# Time lag and mean rise time

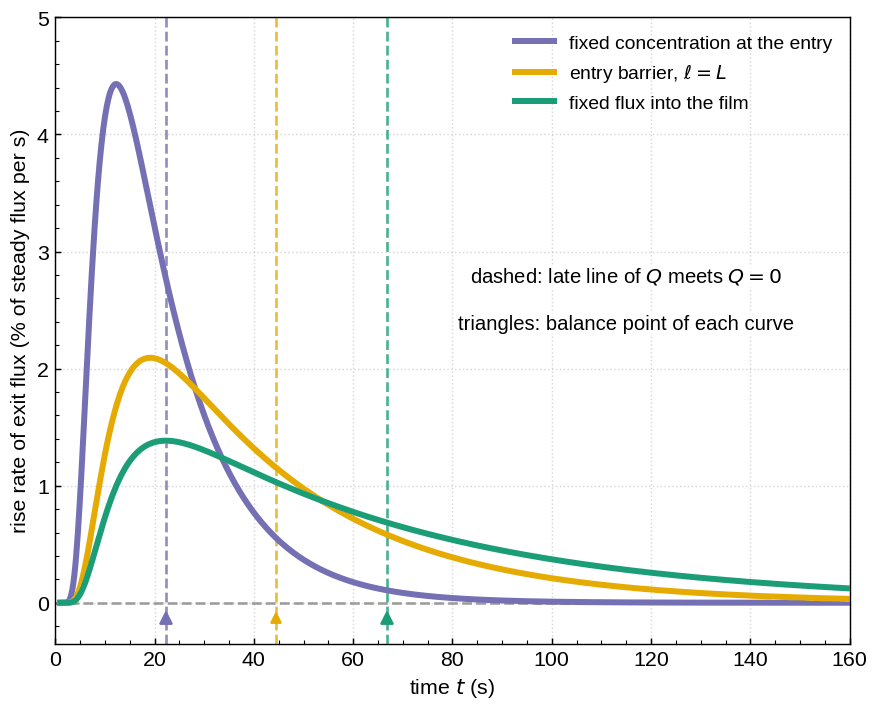

Hydrogen enters one face of an empty film and leaves through the other, where its concentration is held at zero. The curves are calculated for a film 200 nm thick with a constant diffusivity $D$, using rough values for an amorphous oxide at 473 K. Only the way hydrogen enters differs. The yellow case has a surface barrier that resists the steady flow as much as the film itself does.

The emerging hydrogen can be followed in two ways. A collector records the total amount $Q$ released. At late times $Q$ grows along a straight line, which, extended backwards, meets $Q=0$ at the **time lag** (dashed). A flux meter records how fast the hydrogen is leaving. The curves show how quickly that flux rises, and each triangle marks the point where the area under its curve would balance.

Each triangle stands on its own dashed line. To see why, let the flux climb to its steady value $J_s$ in small steps. A step at time $t_i$, worth a fraction $p_i$ of $J_s$, has added $J_s p_i(t-t_i)$ to $Q$ by a later time $t$. The fractions sum to 1, so once the climb is over

$$Q=J_s\Big(t-\sum_i p_i t_i\Big).$$

This line reaches zero at $t=\sum p_i t_i$, the average time of the steps. That average is the balance point. The long tails pull it well to the right of each peak.

The lag also gives the diffusivity. For a fixed entry concentration and film thickness $L$,

$$D=\frac{L^2}{6\,t_{\rm lag}}.$$

Read the purple triangle and you should find $D\approx3\times10^{-16}\ \mathrm{m^2/s}$. Now put the green triangle's time into the same formula. The film has not changed, yet the answer has, and the ratio of the two times tells you which number must replace the 6 when the entering flux is fixed.